\section*{Variance of the stochastic trace estimator}

\subsection*{Definitions and statement}

Let $A$ be a Hermitian $D\times D$ matrix with elements $A_{ij}$ in an orthonormal site basis $|j\rangle$. A random vector is
\begin{equation}
|x\rangle=\sum_{j=1}^{D}x_j\,|j\rangle ,\qquad
\mathbb{E}\,x_j=0,\quad \mathbb{E}\,x_j^2=0,\quad \mathbb{E}\,|x_j|^2=1,\quad \mathbb{E}\,|x_j|^4=\kappa<\infty ,
\label{eq:moments}
\end{equation}
where $\mathbb{E}$ is the average over the random vectors at fixed $A$. The condition $\mathbb{E}\,x_j^2=0$ expresses the random phase. With $R$ independent vectors $|x^{(r)}\rangle$ the trace is estimated by
\begin{equation}
\Theta=\frac1R\sum_{r=1}^{R}Q^{(r)},\qquad
Q^{(r)}=\langle x^{(r)}|A|x^{(r)}\rangle=\sum_{i,j}x_i^{(r)*}A_{ij}\,x_j^{(r)} .
\label{eq:estimator}
\end{equation}
Each $Q^{(r)}$ is real because $A$ is Hermitian. The result to be derived is
\begin{equation}
\mathbb{E}\,\Theta=\mathrm{Tr}\,A,\qquad
\mathrm{Var}\,\Theta=\frac1R\Big[\mathrm{Tr}\,A^2+(\kappa-2)\sum_jA_{jj}^2\Big].
\label{eq:result}
\end{equation}
The variance takes its smallest value for entries of unit modulus, $|x_j|=1$, where $\kappa=1$.

The scaling with system size needs a definition of a local extensive quantity. Here it means that constants $b$ and $\tau>0$ exist, independent of $D$, with
\begin{equation}
\sum_i|A_{ij}|^2\le b^2\ \text{ for every } j,\qquad |\mathrm{Tr}\,A|\ge\tau D .
\label{eq:local}
\end{equation}
The first condition holds, for example, if each site is coupled by $A$ to a bounded number of sites with bounded matrix elements. The relative error then obeys
\begin{equation}
\frac{\sqrt{\mathrm{Var}\,\Theta}}{|\mathrm{Tr}\,A|}\le
\frac{b\,\sqrt{\max(1,\kappa-1)}}{\tau}\,\frac{1}{\sqrt{RD}} .
\label{eq:relative}
\end{equation}

\subsection*{First derivation: pairing of indices}

In this derivation the entries $x_1,\dots,x_D$ are mutually independent and satisfy \eqref{eq:moments}. The vector label $r$ is dropped until the end.

For $i\ne j$ independence gives $\mathbb{E}\,x_i^*x_j=(\mathbb{E}\,x_i^*)(\mathbb{E}\,x_j)=0$, and for $i=j$ the average is 1. Hence $\mathbb{E}\,x_i^*x_j=\delta_{ij}$ and
\begin{equation}
\mathbb{E}\,Q=\sum_{i,j}A_{ij}\,\delta_{ij}=\mathrm{Tr}\,A .
\end{equation}

The second moment requires a fourth-order average,
\begin{equation}
\mathbb{E}\,Q^2=\sum_{i,j,k,l}A_{ij}A_{kl}\,\mathbb{E}\,x_i^*x_jx_k^*x_l .
\label{eq:second}
\end{equation}
If one site occurs exactly once among $i,j,k,l$, its entry factors out and contributes $\mathbb{E}\,x$ or $\mathbb{E}\,x^*$, which vanishes. The remaining cases are four equal indices or two distinct pairs:
\begin{itemize}
\item $i=j=k=l$ gives $\mathbb{E}\,|x_i|^4=\kappa$;
\item $i=j$, $k=l$, $i\ne k$ gives $\mathbb{E}\,|x_i|^2\,\mathbb{E}\,|x_k|^2=1$;
\item $i=l$, $j=k$, $i\ne j$ gives $\mathbb{E}\,|x_i|^2\,\mathbb{E}\,|x_j|^2=1$;
\item $i=k$, $j=l$, $i\ne j$ gives $\mathbb{E}\,x_i^{*2}\,\mathbb{E}\,x_j^2=0$.
\end{itemize}
These cases combine into
\begin{equation}
\mathbb{E}\,x_i^*x_jx_k^*x_l=\delta_{ij}\delta_{kl}+\delta_{il}\delta_{jk}+(\kappa-2)\,\delta_{ij}\delta_{jk}\delta_{kl} .
\label{eq:fourth}
\end{equation}
The last coefficient follows from four equal indices, where the first two terms already supply 2 and the total must be $\kappa$.

Insertion of \eqref{eq:fourth} in \eqref{eq:second} gives
\begin{equation}
\mathbb{E}\,Q^2=(\mathrm{Tr}\,A)^2+\sum_{i,j}A_{ij}A_{ji}+(\kappa-2)\sum_jA_{jj}^2 .
\end{equation}
The middle sum is $\mathrm{Tr}\,A^2$. Subtraction of $(\mathbb{E}\,Q)^2=(\mathrm{Tr}\,A)^2$ leaves
\begin{equation}
\mathrm{Var}\,Q=\mathrm{Tr}\,A^2+(\kappa-2)\sum_jA_{jj}^2 .
\end{equation}
The mean of $R$ independent copies has the same expectation and $1/R$ of the variance, which is \eqref{eq:result}.

The dependence on the distribution of the entries is contained in $\kappa$. The Cauchy--Schwarz inequality gives $1=(\mathbb{E}\,|x_j|^2)^2\le\mathbb{E}\,|x_j|^4=\kappa$, with equality if and only if $|x_j|^2$ is constant with probability one. Since the coefficient $\sum_jA_{jj}^2$ is not negative, unit modulus minimises the variance. If a diagonal element differs from zero, the minimum requires unit modulus. If all diagonal elements vanish, every admissible $\kappa$ gives the same variance.

For the scaling, summation of the first condition in \eqref{eq:local} over $j$ yields $\mathrm{Tr}\,A^2\le b^2D$. Moreover $0\le\sum_jA_{jj}^2\le\mathrm{Tr}\,A^2$. For $\kappa\le2$ the bracket in \eqref{eq:result} is therefore at most $b^2D$, and for $\kappa>2$ it is at most $(\kappa-1)b^2D$. Division of the standard deviation by $|\mathrm{Tr}\,A|\ge\tau D$ gives \eqref{eq:relative}.

\subsection*{Second derivation: Fourier series in the phases}

This derivation separates phases from moduli and does not use the fourth-order average \eqref{eq:fourth}. Write
\begin{equation}
x_j=\sqrt{p_j}\,e^{i\varphi_j},\qquad p_j=|x_j|^2\ge0 ,
\end{equation}
where the $i$ in the exponent is the imaginary unit. The phases are independent of each other and of all moduli, and each is uniform on $[0,2\pi)$. The squared moduli satisfy
\begin{equation}
\mathbb{E}\,p_j=1,\qquad \mathbb{E}\,p_j^2=\kappa,\qquad \mathbb{E}\,p_ip_j=1\quad(i\ne j) .
\label{eq:moduli}
\end{equation}
The quadratic form splits into $Q=M+F$ with
\begin{equation}
M=\sum_jp_jA_{jj},\qquad
F=\sum_{i\ne j}\sqrt{p_ip_j}\,A_{ij}\,e^{i(\varphi_j-\varphi_i)} .
\end{equation}

At fixed moduli $M$ is a constant and $F$ is a real trigonometric polynomial on the $D$-dimensional torus of phases. The term $(i,j)$ has a frequency vector with component $+1$ at site $j$, component $-1$ at site $i$ and zeros elsewhere. This vector is nonzero and identifies the ordered pair $(i,j)$, so different terms have different frequencies. The phase average of $F$ is therefore zero, and Parseval's theorem gives
\begin{equation}
\mathrm{Var}(Q\,|\,p)=\sum_{i\ne j}p_ip_j\,|A_{ij}|^2,\qquad
\mathbb{E}(Q\,|\,p)=\sum_jp_jA_{jj} .
\label{eq:conditional}
\end{equation}
Averaging the conditional mean over the moduli gives $\mathbb{E}\,Q=\sum_jA_{jj}=\mathrm{Tr}\,A$.

The law of total variance adds the mean of the conditional variance to the variance of the conditional mean. By \eqref{eq:moduli} the first contribution is
\begin{equation}
\mathbb{E}\,\mathrm{Var}(Q\,|\,p)=\sum_{i\ne j}|A_{ij}|^2 .
\end{equation}
The $p_j$ are pairwise uncorrelated with variance $\kappa-1$, so the second contribution is
\begin{equation}
\mathrm{Var}\,\mathbb{E}(Q\,|\,p)=(\kappa-1)\sum_jA_{jj}^2 .
\end{equation}
Their sum is
\begin{equation}
\mathrm{Var}\,Q=\sum_{i\ne j}|A_{ij}|^2+(\kappa-1)\sum_jA_{jj}^2 .
\label{eq:split}
\end{equation}
Because $A$ is Hermitian, $\mathrm{Tr}\,A^2=\sum_{i,j}|A_{ij}|^2$. The off-diagonal sum is thus $\mathrm{Tr}\,A^2-\sum_jA_{jj}^2$, and \eqref{eq:split} becomes the bracket in \eqref{eq:result}. Averaging over $R$ independent vectors supplies the factor $1/R$.

Equation \eqref{eq:split} assigns a source to each part of the noise. Random phases produce the off-diagonal part, and fluctuating moduli produce the diagonal part. The latter is a variance and cannot be negative. It vanishes for unit modulus, which proves the minimum.

The scaling follows column by column. Column $j$ contributes $\sum_{i\ne j}|A_{ij}|^2+(\kappa-1)A_{jj}^2$ to \eqref{eq:split}, which is at most $\max(1,\kappa-1)\,b^2$ under \eqref{eq:local}. There are $D$ columns, so $\mathrm{Var}\,\Theta\le\max(1,\kappa-1)\,b^2D/R$. Division of its square root by $\tau D$ gives \eqref{eq:relative} again.

\subsection*{What each derivation assumes}

Both derivations take $A$ to be Hermitian and fixed before the vectors are drawn, $\kappa$ to be finite, and the $R$ vectors to be independent. The size scaling uses \eqref{eq:local} in addition.

\emph{Index pairing} assumes mutually independent entries with the moments \eqref{eq:moments}. The phase need not be uniform. Entries drawn with equal probability from $1,i,-1,-i$ satisfy $\mathbb{E}\,x=\mathbb{E}\,x^2=0$ and $\kappa=1$, so the first derivation covers them. The second, as written for continuous uniform phases, does not. Phase and modulus of the same entry may also be correlated in the first derivation, provided that \eqref{eq:moments} holds.

\emph{The Fourier route} assumes independent uniform phases that are also independent of the moduli, but it asks less of the moduli themselves. They may depend on each other as long as \eqref{eq:moduli} holds. For three sites, let $s_1$ and $s_2$ be independent and equal to $\pm g$ with equal probability, where $0<g<1$, and set $s_3=s_1s_2/g$. Then $p_j=1+s_j$ are pairwise uncorrelated although $s_3$ is fixed by the other two. The second derivation covers this case with $\kappa=1+g^2$, while the independence premise of the first is violated.

A constraint on the vector length can violate both sets of premises. If $\sum_jp_j=D$ is imposed on every vector, the variance of this sum is zero. Pairwise uncorrelated $p_j$ would then require $D(\kappa-1)=0$, hence unit modulus. Vectors with fluctuating moduli that are rescaled to a common length are therefore outside \eqref{eq:result}, whereas unit-modulus vectors have the common length without rescaling.

The condition $\mathbb{E}\,x_j^2=0$ matters as well. For independent real signs $x_j=\pm1$, the last pairing in the first derivation contributes 1 instead of 0. It adds $\sum_{i\ne j}A_{ij}^2$ to $\mathrm{Var}\,Q$. For a real symmetric $A$ the variance is then $2\sum_{i\ne j}A_{ij}^2$, twice that of complex entries with unit modulus and random phase.

\subsection*{Chebyshev moments of an Anderson cube}

The model system is a disordered semiconductor band with one orbital per site of a simple cubic lattice. The cube has $D=100^3$ sites and periodic boundaries. Its Hamiltonian is
\begin{equation}
H=t\sum_{\langle ij\rangle}\big(|i\rangle\langle j|+|j\rangle\langle i|\big)+\sum_j\varepsilon_j|j\rangle\langle j| ,
\end{equation}
where each nearest-neighbour pair is counted once and the $\varepsilon_j$ are independent and uniform on $[-W/2,W/2]$. The assumed parameters are $t=0.5\,\mathrm{eV}$ and $W=4\,\mathrm{eV}$. The hopping part has norm at most $6t$ and the site part at most $W/2$. With $a=6t+W/2=5.00\,\mathrm{eV}$, the spectrum of $\tilde H=H/a$ therefore lies in $[-1,1]$.

The moments are $\mu_n=D^{-1}\,\mathrm{Tr}\,T_n(\tilde H)$, where $T_n$ is the Chebyshev polynomial of the first kind. From $T_n^2=(1+T_{2n})/2$ and \eqref{eq:result}, the estimate $\hat\mu_n=\Theta/D$ with unit-modulus entries has the variance
\begin{equation}
\mathrm{Var}\,\hat\mu_n=\frac{1}{RD}\Big[\frac{1+\mu_{2n}}2-\frac1D\sum_j\big(T_n(\tilde H)\big)_{jj}^2\Big]\le\frac1{RD} .
\label{eq:chebvar}
\end{equation}
The bound follows from $\mu_{2n}\le1$. For $R=10$ it limits the standard deviation of every moment to 316 parts in a million. The relative error obeys the same power law if $|\mu_n|\ge\tau$ with $\tau$ independent of $D$.

For $n=2$ the disorder average can be carried out. Denote it by an overbar, so that $\overline{\varepsilon^2}=W^2/12$. Two applications of $H$ give:
\begin{itemize}
\item the diagonal element $(H^2)_{jj}=\varepsilon_j^2+6t^2$;
\item $t(\varepsilon_i+\varepsilon_j)$ for each of the 6 nearest neighbours;
\item $2t^2$ for each of the 12 sites reached by two perpendicular steps;
\item $t^2$ for each of the 6 sites reached by two parallel steps.
\end{itemize}
Since $\overline{(\varepsilon_i+\varepsilon_j)^2}=W^2/6$ and $T_2(\tilde H)=2\tilde H^2-1$, the averaged off-diagonal sum per site is
\begin{equation}
v=\frac4{a^4}\big(t^2W^2+54\,t^4\big)=0.0472 .
\label{eq:v}
\end{equation}
The diagonal elements of $T_2(\tilde H)$ have mean $m$ and variance $w$ over the disorder,
\begin{equation}
m=\frac2{a^2}\Big(\frac{W^2}{12}+6t^2\Big)-1=-0.773,\qquad
w=\frac4{a^4}\Big(\frac{W^4}{80}-\frac{W^4}{144}\Big)=\frac{W^4}{45\,a^4}=0.00910 .
\end{equation}
Equation \eqref{eq:split} then gives the disorder-averaged variance due to the random vectors,
\begin{equation}
\overline{\mathrm{Var}\,\hat\mu_2}=\frac{v+(\kappa-1)(m^2+w)}{RD} .
\label{eq:mu2}
\end{equation}
With unit modulus and $R=10$ its square root, divided by $|m|$, is 88.8 parts in a million. Complex Gaussian entries have $\kappa=2$ and give 331 parts in a million. To reach the same variance they need 13.9 times as many vectors.

The average over the disorder adds its own fluctuation. The diagonal elements of $T_2(\tilde H)$ at different sites depend on different $\varepsilon_j$ and are independent, so $\mu_2$ varies between samples with variance $w/D$. For $S$ independent samples, each with $R$ independent unit-modulus vectors, the law of total variance gives
\begin{equation}
\mathrm{Var}\Big(\frac1S\sum_{s=1}^S\hat\mu_2^{(s)}\Big)=\frac1{SD}\Big(w+\frac vR\Big) .
\label{eq:total}
\end{equation}
The two contributions are equal at $R=v/w=5.19$. At $R=10$ the disorder contribution is the larger one. If the total number of vectors $N=SR$ is fixed, the right-hand side equals $(wR+v)/(ND)$. It increases with $R$, so one vector in each of $N$ samples gives the smallest variance of the disorder-averaged second moment.

With the number of samples $S$ held fixed, the total variance first falls as $R$ grows and then levels off at the disorder contribution $w$, which exceeds the random-vector contribution $v/R$ beyond the crossing at $R=5.19$. The curves show \eqref{eq:total} multiplied by $SD$, together with its two contributions, for unit-modulus entries at $t=0.5\,\mathrm{eV}$ and $W=4\,\mathrm{eV}$.

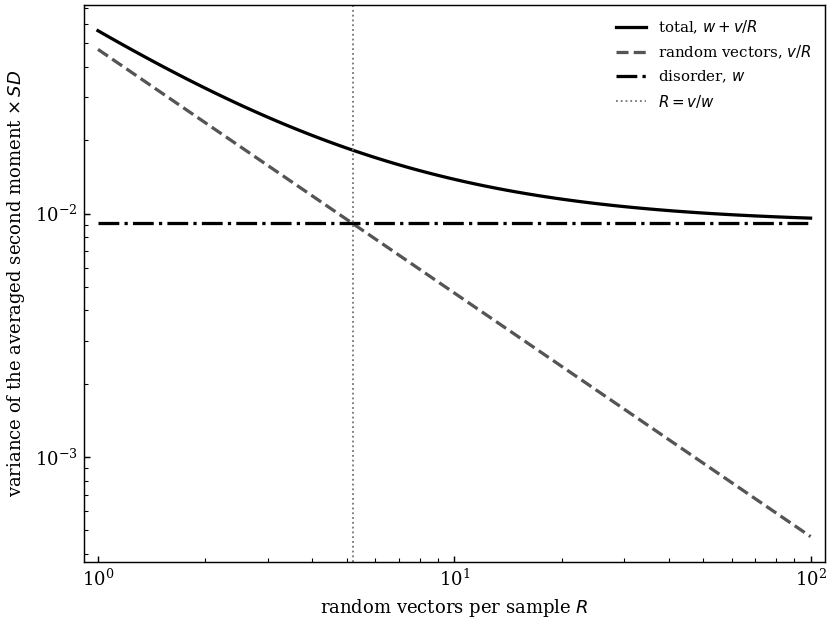

